\section*{Free-electron chain with bond alternation: three functions, four electrons}

\subsection*{Premises}

Independent $\pi$ electrons of mass $m$ move on $0<x<L$ between infinitely high walls. A transition energy is then a difference of orbital energies. For $N$ electrons ($N$ even) the levels $n\le N/2$ are doubly filled.

With constant potential in the box,
\begin{equation}
\varphi_n=\sqrt{\tfrac{2}{L}}\,\sin\frac{n\pi x}{L},\qquad
E_n=n^2\varepsilon,\qquad
\varepsilon=\frac{h^2}{8mL^2},
\end{equation}
and the first transition, $N/2\to N/2+1$, costs
\begin{equation}
\Delta E_{\rm u}=\varepsilon\left[\left(\tfrac N2+1\right)^2-\left(\tfrac N2\right)^2\right]=(N+1)\,\varepsilon .
\label{eq:uniform}
\end{equation}

Two chains share this box. Let $l$ be the mean bond length.
\begin{itemize}
\item Symmetric streptocyanine cation, $\mathrm{H_2N{-}(CH{=}CH)}_j\mathrm{{-}CH{=}NH_2^+}$: $N=2j+4$ electrons on $N-1$ atoms. The $N-2$ bonds, plus one bond length beyond each end atom, give $L=Nl$.
\item Polyene: $N$ electrons on $N$ atoms. The $N-1$ bonds, plus half a bond length beyond each end atom, give $L=Nl$ again.
\end{itemize}

In the cation the number of bonds is even, so reflection turns a short--long sequence into a long--short one. A mirror-symmetric geometry therefore has zero amplitude of this alternation, and the potential is taken as constant.

In the polyene the double bonds are centred at $x=l,3l,\dots,(N-1)l$. Alternation is modelled by wells there and barriers at the single bonds:
\begin{equation}
V(x)=V_0\cos\frac{\pi x}{l}=V_0\cos\frac{N\pi x}{L},\qquad V_0>0 .
\end{equation}

\subsection*{Matrix elements}

With $u=x/L$,
\begin{equation}
V_{nm}=V_0\int_0^1\bigl[\cos(n-m)\pi u-\cos(n+m)\pi u\bigr]\cos N\pi u\;du .
\end{equation}
For $|n-m|<N$ the first term integrates to zero, and
\begin{equation}
V_{nm}=-\tfrac12 V_0\,\delta_{n+m,\,N}.
\label{eq:rule}
\end{equation}
The highest filled function $n=N/2$ couples to itself. The lowest empty one, $N/2+1$, couples to $N/2-1$.

\subsection*{Smallest case with both kinds of bond: $N=4$}

Take the trial space $\varphi_1,\varphi_2,\varphi_3$:
\begin{equation}
H=\begin{pmatrix}
\varepsilon&0&-V_0/2\\
0&4\varepsilon-V_0/2&0\\
-V_0/2&0&9\varepsilon
\end{pmatrix}.
\end{equation}
The middle function stands alone; the outer two form a $2\times2$ block. The levels are
\begin{equation}
4\varepsilon-\tfrac12V_0,\qquad
5\varepsilon\pm\sqrt{16\varepsilon^2+\tfrac14V_0^2}.
\end{equation}
For $V_0<15\varepsilon$ the level of $\varphi_2$ lies between the other two. Four electrons fill the lower two levels, so
\begin{equation}
\Delta E=\varepsilon+\tfrac12V_0+\sqrt{16\varepsilon^2+\tfrac14V_0^2}.
\label{eq:four}
\end{equation}
At $V_0=0$ this is $5\varepsilon$, the cyanine result.

\paragraph{Where the energy comes from.}
The density of $\varphi_2$ is $2/L$ at the double-bond centres $x=l,3l$ and zero at the single-bond centre $x=2l$. The empty orbital is
\begin{equation}
\psi=\cos\theta\,\varphi_3-\sin\theta\,\varphi_1,\qquad
\tan2\theta=\frac{V_0}{8\varepsilon},
\end{equation}
with densities
\begin{equation}
|\psi(l)|^2=\frac{1-\sin2\theta}{L},\qquad
|\psi(2l)|^2=\frac{2(1+\sin2\theta)}{L}.
\end{equation}
Alternation lowers the filled orbital, which sits on the double bonds, and shifts the empty one towards the single bond.

\paragraph{Numbers.}
Assume $l=$ 0.14 nm and $V_0=$ 2 eV as model parameters. Then $L=$ 0.560 nm and $\varepsilon=$ 1.20 eV. The uniform chain has $\Delta E_{\rm u}=$ 6.00 eV. The alternating chain has $\Delta E=$ 7.10 eV, so alternation adds 1.10 eV, or 0.552 of $V_0$.

\subsection*{Any even $N\ge4$}

Keep the three frontier functions $N/2-1$, $N/2$, $N/2+1$. Rule (\ref{eq:rule}) gives the same block structure, with outer levels $(N^2/4+1\mp N)\varepsilon$ before coupling. Hence
\begin{equation}
\Delta E=\varepsilon+\tfrac12V_0+\sqrt{N^2\varepsilon^2+\tfrac14V_0^2},
\qquad V_0<(N^2-1)\,\varepsilon ,
\label{eq:general}
\end{equation}
where the inequality keeps the order of the levels. Insert $L=Nl$ and define $e_0=h^2/(8ml^2)$, so that $\varepsilon=e_0/N^2$. For large $N$ at fixed $l$,
\begin{equation}
\Delta E_{\rm u}\to\frac{e_0}{N},\qquad
\Delta E\to V_0+\frac{1}{N^2}\left(e_0+\frac{e_0^2}{V_0}\right).
\label{eq:limits}
\end{equation}
The uniform gap closes as $1/N$. The alternating gap stays open and tends to $V_0$.

\subsection*{Comparison with Kuhn's expression}

Kuhn's expression is
\begin{equation}
\Delta E_{\rm K}=(N+1)\,\varepsilon+V_0\left(1-\frac1N\right).
\label{eq:kuhn}
\end{equation}

\begin{enumerate}
\item $N=2$. The frontier functions are $\varphi_1$ and $\varphi_2$; a function with $n=0$ vanishes, so the empty level has no partner. The filled level falls by $V_0/2$, and $\Delta E=3\varepsilon+V_0/2$. This equals (\ref{eq:kuhn}).
\item $N\to\infty$. Both (\ref{eq:general}) and (\ref{eq:kuhn}) tend to $V_0$.
\item $N\ge4$, finite. Subtract $\varepsilon+V_0/2$ from each energy, square, and take the difference:
\begin{equation}
\left[N\varepsilon+V_0\left(\tfrac12-\tfrac1N\right)\right]^2-N^2\varepsilon^2-\tfrac14V_0^2
=V_0\left[(N-2)\,\varepsilon-\frac{N-1}{N^2}V_0\right].
\end{equation}
Kuhn's value is therefore the higher one when
\begin{equation}
V_0<e_0\,\frac{N-2}{N-1}.
\end{equation}
The right side is smallest at $N=4$, where it is $2e_0/3=$ 12.8 eV. The assumed $V_0$ is below this, so Kuhn's value is higher for each even $N\ge4$.
\end{enumerate}

Thus (\ref{eq:kuhn}) interpolates between two limits of the frontier model. It approaches $V_0$ differently, as $(e_0-V_0)/N$ instead of $1/N^2$. For a weak potential at fixed $N\ge4$, (\ref{eq:general}) adds $V_0/2$ to first order, against $V_0(1-1/N)$ in (\ref{eq:kuhn}).

The transition energy is plotted against $1/N$ for the uniform chain, the alternating chain and Kuhn's expression, with $l=$ 0.14 nm and $V_0=$ 2 eV held fixed; the curves are continuous guides, and only even $N\ge4$ correspond to chains. Towards $1/N=0$ the uniform curve falls to zero, while the alternating one flattens onto $V_0$. Kuhn's curve reaches the same limit with a finite slope and lies above the alternating one at every finite $N$ shown.

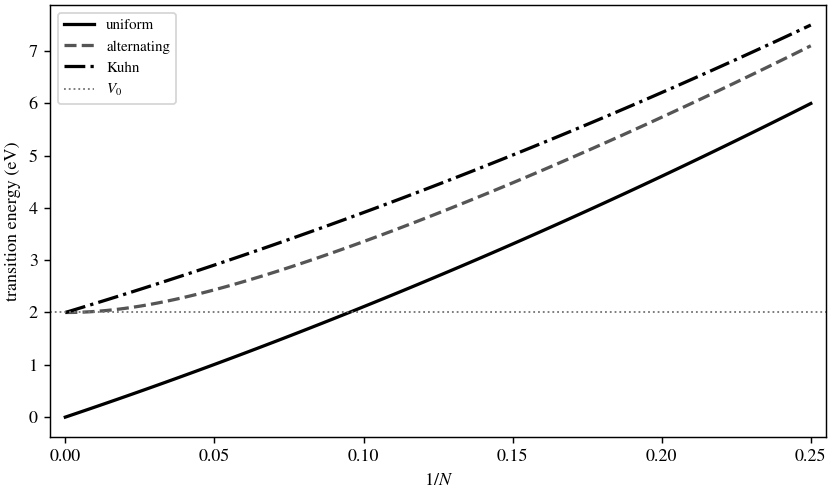

Energies in eV for the assumed parameters:
\begin{center}
\begin{tabular}{rrrr}
\hline
$N$ & uniform & alternating & Kuhn\\
\hline
2 & 14.4 & 15.4 & 15.4\\
4 & 6.00 & 7.10 & 7.50\\
10 & 2.11 & 3.36 & 3.91\\
40 & 0.492 & 2.12 & 2.44\\
\hline
\end{tabular}
\end{center}

\subsection*{Wavelength shift per vinylene unit}

For the uniform chain (\ref{eq:uniform}) gives
\begin{equation}
\lambda_N=\frac{hc}{\Delta E_{\rm u}}=\frac{hc}{e_0}\,\frac{N^2}{N+1}.
\end{equation}
One more vinylene unit adds two electrons and the length $2l$:
\begin{equation}
\lambda_{N+2}-\lambda_N=\frac{hc}{e_0}\left[2-\frac{2}{(N+1)(N+3)}\right].
\end{equation}
The model cations with $N=4$ and $N=6$ absorb at 207 nm and 332 nm, a shift of 126 nm. The shift rises with $N$ towards
\begin{equation}
\frac{2hc}{e_0}=\frac{16\,m\,c\,l^2}{h},
\end{equation}
which is 129 nm here. Equal steps in wavelength are the $1/N$ law for the energy in another form.

In the alternating chain $\lambda$ tends to $hc/V_0=$ 620 nm, so the shift per added unit tends to zero.